# Step response and t90 of a membrane-covered amperometric sensor

A membrane-covered hydrogen cell reports a gas concentration through the current of an electrode behind a polymer film. Diffusion through the film delays the signal. This page derives the current after a concentration step, the time lag, the time $t_{90}$ to nine tenths of the final current, and an upper bound on the time to an alarm level.

## Premises and conventions

The membrane has thickness $L$ and area $A$. The coordinate $x$ runs from the electrode at $x=0$ to the gas side at $x=L$. The dissolved hydrogen concentration is $c(x,t)$.

1. Transport is one-dimensional Fickian diffusion with constant diffusivity $D$, and nothing reacts inside the membrane.
2. The gas side is in instantaneous equilibrium with a well-mixed gas: $c(L,t)=Kc_g$ for $t>0$, where $c_g$ is the gas concentration and $K$ is a constant, dimensionless partition coefficient.
3. The electrode touches the inner face and consumes all hydrogen that arrives, so $c(0,t)=0$.
4. The membrane is free of hydrogen before the step at $t=0$. The profile approaches this initial state in the mean-square sense as $t\to0^+$.
5. The current comes from $\mathrm{H_2\to2H^++2e^-}$ alone, and the electronics add no delay. Oxidation current counts as positive.

With $c_s=Kc_g$, the problem is

$$
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad c(0,t)=0,\quad c(L,t)=c_s,\quad c(x,0)=0 .
$$

The molar flux towards the electrode is $D\,\partial c/\partial x$ at $x=0$. Each molecule delivers two electrons, so with the Faraday constant $F$

$$
i(t)=2FAD\left.\frac{\partial c}{\partial x}\right|_{x=0}.
$$

## Step 1: separate the steady state

In the steady state $\partial^2c/\partial x^2=0$. The boundary values then give the straight line $c_sx/L$ and the final current

$$
i_\infty=\frac{2FADKc_g}{L}.
$$

Define the transient part $u(x,t)=c(x,t)-c_sx/L$. The line is independent of time and has zero second derivative, so $u$ obeys the same diffusion equation. It vanishes at both faces and starts from $u(x,0)=-c_sx/L$.

## Step 2: project onto sine modes

The functions $s_n(x)=\sin(n\pi x/L)$, $n=1,2,\dots$, vanish at both faces and form a complete orthogonal set on the interval. The coefficients of $u$ are

$$
a_n(t)=\frac2L\int_0^L u(x,t)\,s_n(x)\,dx .
$$

Differentiate for $t>0$, insert the diffusion equation and integrate by parts twice:

$$
\frac{da_n}{dt}=\frac{2D}{L}\left[\frac{\partial u}{\partial x}s_n-u\frac{ds_n}{dx}\right]_0^L+\frac{2D}{L}\int_0^L u\,\frac{d^2s_n}{dx^2}\,dx .
$$

The bracket is zero because both $s_n$ and $u$ vanish at the faces. Since $d^2s_n/dx^2=-(n\pi/L)^2s_n$, what remains is

$$
\frac{da_n}{dt}=-n^2k\,a_n,\qquad k=\frac{\pi^2D}{L^2},\qquad a_n(t)=a_n(0)\,e^{-n^2kt}.
$$

The starting values need one integral, again by parts:

$$
\int_0^L x\sin\frac{n\pi x}{L}\,dx=-\frac{L^2}{n\pi}\cos(n\pi)+\frac{L}{n\pi}\int_0^L\cos\frac{n\pi x}{L}\,dx=-\frac{(-1)^nL^2}{n\pi}.
$$

The cosine integral is zero for every integer $n\ge1$. Therefore

$$
a_n(0)=-\frac{2c_s}{L^2}\int_0^L x\,s_n\,dx=\frac{2c_s(-1)^n}{n\pi},
$$

and the concentration is

$$
c(x,t)=c_s\left[\frac xL+\frac2\pi\sum_{n=1}^{\infty}\frac{(-1)^n}{n}\sin\frac{n\pi x}{L}\,e^{-n^2kt}\right].
$$

## Step 3: obtain the current

For $t\ge t_0>0$ the factors $e^{-n^2kt}$ are at most $e^{-n^2kt_0}$, which fall faster than any power of $n$. The series and its derivatives converge uniformly, so differentiation term by term is allowed. Each sine contributes a slope $n\pi/L$ at the electrode, which cancels the $n\pi$ in the denominator. Dividing by $i_\infty$ gives the normalised response

$$
r(t)=\frac{i(t)}{i_\infty}=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2Dt/L^2}.
$$

The partition coefficient and the area have cancelled. They set the size of the current, while $L^2/D$ sets the time scale.

The same function describes a step between two nonzero concentrations if the cell was in its first steady state beforehand. The difference between the new profile and the old one obeys the problem solved above with $c_s$ replaced by the change in $c_s$. With initial current $i_0$ and final current $i_1$, it follows that $(i-i_0)/(i_1-i_0)=r(t)$, for rising and falling steps alike.

## Step 4: show that each level is crossed once

A response time is well defined if the signal passes its level once. Put $q=e^{-kt}$, which falls from 1 to 0 as time runs. Jacobi's triple product identity, valid for $0<q<1$, turns the sum into

$$
r=1+2\sum_{n=1}^{\infty}(-1)^nq^{n^2}=\prod_{m=1}^{\infty}(1-q^{2m})(1-q^{2m-1})^2 .
$$

Every factor lies between 0 and 1 and grows as $q$ falls, so $r$ increases with time. The product is also smaller than its factor $(1-q)^2$, so $r\to0$ as $t\to0^+$. For $t\to\infty$ the sum vanishes and $r\to1$. Every level $f$ with $0<f<1$ is therefore reached at one time $t_f$.

## Step 5: find the time lag

The charge passed since the step is $Q(t)=\int_0^t i\,dt'$. Integrating the absolute value of the $n$th exponential over all times gives $1/(n^2k)$, whose sum over $n$ converges. Sum and integral may therefore be exchanged, even down to $t=0$:

$$
\frac{Q(t)}{i_\infty}=t+\frac2k\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}-\frac2k\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}e^{-n^2kt}.
$$

The first sum equals $-\pi^2/12$, and the last term decays to zero. At long times the charge approaches the line

$$
Q(t)\to i_\infty\,(t-t_{\mathrm{lag}}),\qquad t_{\mathrm{lag}}=\frac{\pi^2}{6k}=\frac{L^2}{6D}.
$$

The time lag is the intercept of this line with the time axis. It equals $\int_0^\infty(1-r)\,dt$, the area between the ideal step and the response.

## Step 6: find t90

The condition is $r=9/10$. The terms $2q^{n^2}$ decrease with $n$ and alternate in sign, so successive partial sums enclose the response:

$$
1-2q<r<1-2q+2q^4 .
$$

Keeping the first exponential gives $2q=1/10$, hence $q=1/20$ and the estimate

$$
t_{90}\approx\hat t_{90}=\frac{\ln20}{\pi^2}\,\frac{L^2}{D}.
$$

The coefficient $\ln20/\pi^2$ is 0.3035.

The two inequalities also bound the error. At $q=1/20$ the lower one gives $r>9/10$, so the true $t_{90}$ is earlier than $\hat t_{90}$. Now take the slightly larger value

$$
q_1=\frac1{20}\left(1+\frac1{20^2}\right).
$$

The upper inequality gives

$$
r(q_1)<\frac9{10}-\frac2{20^3}+2q_1^4<\frac9{10},
$$

because $q_1<1/10$ implies $q_1^4<1/10^4<1/20^3$. At $q_1$ the response is still below the target. The true crossing therefore lies between $q_1$ and $1/20$. With $t=-\ln q/k$ and $\ln(1+z)<z$ for $z>0$,

$$
0<\hat t_{90}-t_{90}<\frac{1}{20^2}\,\frac{L^2}{\pi^2D}.
$$

A numerical root of the series condition gives the coefficient 0.303518, against 0.303531 from the logarithm.

The ratio $t_{90}/t_{\mathrm{lag}}$ contains neither $L$ nor $D$; its value is 1.82. A step record with a different ratio, beyond its measurement uncertainty, contradicts at least one premise.

The table compares the series with its first exponential.

| $Dt/L^2$ | $r$ from the series | $1-2e^{-\pi^2Dt/L^2}$ |
|---|---|---|
| 1/20 | 0.0340 | -0.2210 |
| 1/10 | 0.2929 | 0.2546 |
| 1/5 | 0.7229 | 0.7222 |
| 3/10 | 0.8965 | 0.8965 |

At the earliest time listed the first exponential gives a negative current, while the full series stays positive, as the product form requires.

Compared with the full series, the first exponential alone is too low at early times, but the two curves merge well before the response reaches $r=9/10$. Both are plotted as normalised current against $Dt/L^2$, so they hold for any membrane thickness and diffusivity. The marked lines cross at $t_{90}$, where $Dt/L^2$ is 0.3035.

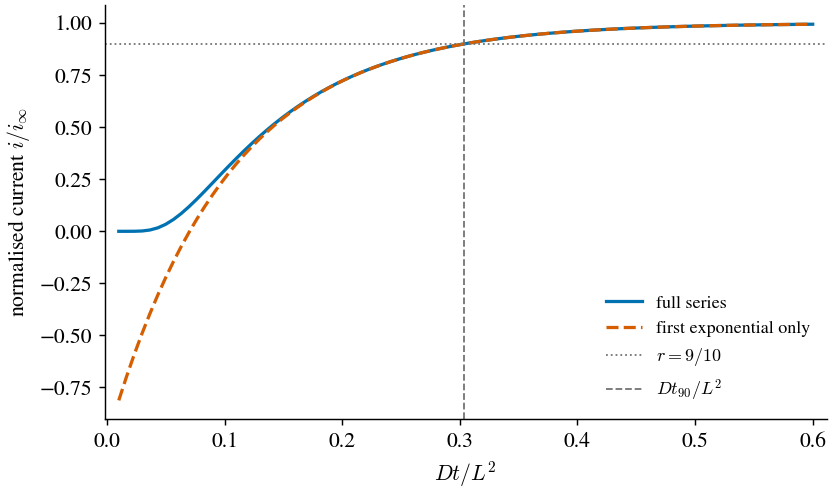

## Step 7: bound the time to an alarm

Let the gas step from zero to $c_g$, and let the alarm trip at the current that belongs to a steady concentration $c_a<c_g$. Since $i_\infty$ is proportional to concentration, the alarm trips when $r=f$ with $f=c_a/c_g$. The inequality $r>1-2q$ holds at every $t>0$, so the response reaches $f$ before $1-2q$ does:

$$
t_f<\frac{L^2}{\pi^2D}\ln\frac{2}{1-f}.
$$

The bound exceeds the delay of the model for every $f$ between 0 and 1. For $f=9/10$ it reduces to $\hat t_{90}$.

## Numerical illustration: silicone membrane on a hydrogen cell

Consider a model cell with a silicone membrane 0.2 mm thick and an electrode area of 0.5 cm². The assumed hydrogen diffusivity is 5 × 10⁻⁵ cm²/s, and the assumed partition coefficient is 0.05. The gas is ideal, at 298 K and 100 kPa. Its hydrogen mole fraction steps from zero to 1 %, and the alarm is set at 0.4 %.

The gas concentration is $c_g=yp/(RT)$, with $y$ the mole fraction, $p$ the pressure, $R$ the gas constant and $T$ the temperature. This gives 0.404 mol/m³. The remaining results follow from the formulas above:

| Quantity | Formula | Value |
|---|---|---|
| Diffusion time | $L^2/D$ | 8 s |
| Final current | $2FADKc_g/L$ | 4.87 × 10⁻⁶ A |
| Time lag | $L^2/(6D)$ | 1.33 s |
| Time to nine tenths of $i_\infty$ | $\ln(20)\,L^2/(\pi^2D)$ | 2.43 s |
| Bound on alarm time | $\ln[2/(1-f)]\,L^2/(\pi^2D)$ | 0.976 s |
| Alarm time | root of $r=f$ | 0.952 s |

The alarm trips before the bound. These times belong to the model cell, since they rest on the assumed diffusivity. Halving the thickness at the same diffusivity divides $t_{90}$ by four, to 0.607 s, and doubles the final current to 9.74 × 10⁻⁶ A.